## Appendix: Fringe capacitance and the exponential taper

**Where the assumption enters.** A wire of width $w(x)$ runs from a driver of resistance $R_d$ at $x=0$ to a load $C_L$ at $x=L$. Its resistance per length is $r_0/w$ and its capacitance per length is $c_0w+c_f$, where $c_f$ is the fringe capacitance of both edges together, taken as independent of $w$. With the upstream resistance $R(x)=R_d+\int_0^x r_0/w\,dx'$ and the downstream capacitance $C(x)=C_L+\int_x^L(c_0w+c_f)\,dx'$, the Elmore delay is

$$T=R_dC(0)+\int_0^L\frac{r_0}{w}\,C\,dx .$$

Setting $\delta T/\delta w(x)=0$ gives

$$c_0R\,w^2=r_0C. \tag{1}$$

$T$ is a sum of exponentials of linear expressions in $\ln w$, hence convex in $\ln w$, so a solution of (1) is a global minimum. The logarithmic derivative of (1), with (1) used to eliminate $R$, is

$$\frac{2w'}{w}=-\frac{2c_0w+c_f}{C}. \tag{2}$$

The assumption $c_f=0$ enters here: it makes $w'/w=C'/C$, so $w=bC/c_0$ with constant $b$, and

$$w_0(x)=\frac{bC_L}{c_0}e^{b(L-x)} .$$

At $x=0$, (1) requires $r_0c_0=b^2R_dC_Le^{bL}$. With $s=bL$ this gives

$$s=2W\!\left(\frac L2\sqrt{\frac{r_0c_0}{R_dC_L}}\right),\qquad T_0=R_dC_Le^{s}(1+s),$$

where $W$ is the Lambert function.

**First correction.** Because $w_0$ is stationary, a width change of order $c_f$ alters the delay at order $c_f^2$. The first-order change of the minimum is therefore

$$\Delta T=c_f\left[R_dL+\int_0^L\frac{r_0(L-x)}{w_0}dx\right]=c_fR_dL\,\frac{e^s-1}{s}.$$

At fixed width $T$ is linear in $c_f$, so $T_0+\Delta T$ is also the full delay of the unchanged taper, and an upper bound on the new minimum.

**New minimum.** Let $u=1+2c_0w/c_f$, with end values $u_0$ at the driver and $u_L$ at the load. Equation (2) and $C'=-(c_0w+c_f)$ integrate to

$$C=\frac{Kc_f(u-1)^2}{4u},\qquad L=\frac K2\left[\ln u+\frac1u\right]_{u_L}^{u_0}.$$

The load fixes $K=4C_Lu_L/[c_f(u_L-1)^2]$, and (1) at the driver fixes $u_0=r_0c_0K/(R_dc_f)$. One equation for $u_L$ remains. The delay is

$$T_1=R_dC(0)+\frac{r_0c_0K^2}{4}\left[\ln u+\frac2u-\frac1{2u^2}\right]_{u_L}^{u_0}.$$

**Size for a long wire.** Take a model top-level copper wire with $L=$ 5 mm and these assumed parameters: $r_0=$ 0.02 Ω per square, $c_0=$ 0.04 fF/µm², $c_f=$ 0.1 fF/µm, $R_d=$ 100 Ω and, for a small receiver, $C_L=$ 10 fF. Then $s=$ 1.81.

| Taper | $w(0)$ (µm) | $w(L)$ (µm) | Delay (ps) |
|---|---|---|---|
| $w_0$, fringe omitted | 0.553 | 0.0905 | 17.2 |
| $w_0$, fringe included | 0.553 | 0.0905 | 158 |
| re-optimised | 1.91 | 0.149 | 101 |

The first correction is $\Delta T=$ 141 ps, or 8.22 times $T_0$. It exceeds the leading term. The first-order sum $T_0+\Delta T$ lies above the new minimum $T_1$ by 57.2 % of $T_1$, so it does not serve as an estimate of the new minimum here. Re-optimising the width lowers the delay of the unchanged taper by 36.4 %, with a wider wire at both ends.

Delay is plotted against the fringe capacitance $c_f$ for the unchanged taper and for the re-optimised one, with $L=$ 5 mm, $r_0=$ 0.02 Ω per square, $c_0=$ 0.04 fF/µm², $R_d=$ 100 Ω and $C_L=$ 10 fF held fixed. The first-order line $T_0+\Delta T$ and the new minimum $T_1$ leave $T_0$ together at small $c_f$, and the line then rises increasingly far above the minimum. The right-hand edge, $c_f=$ 0.1 fF/µm, is the case in the table.

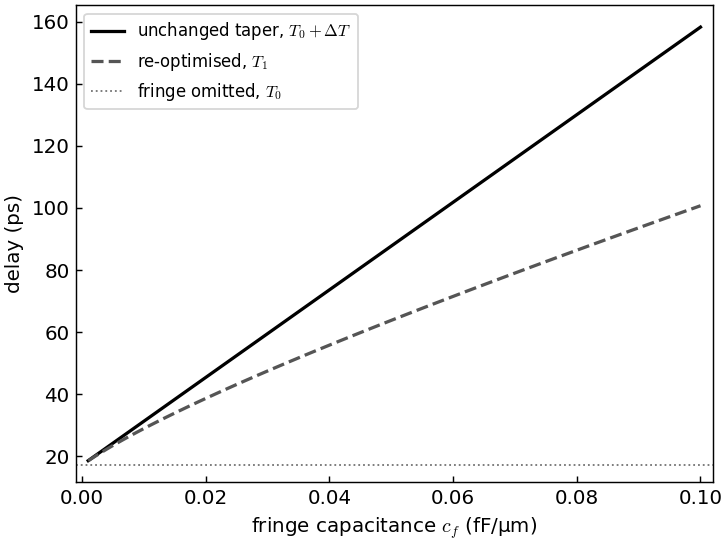

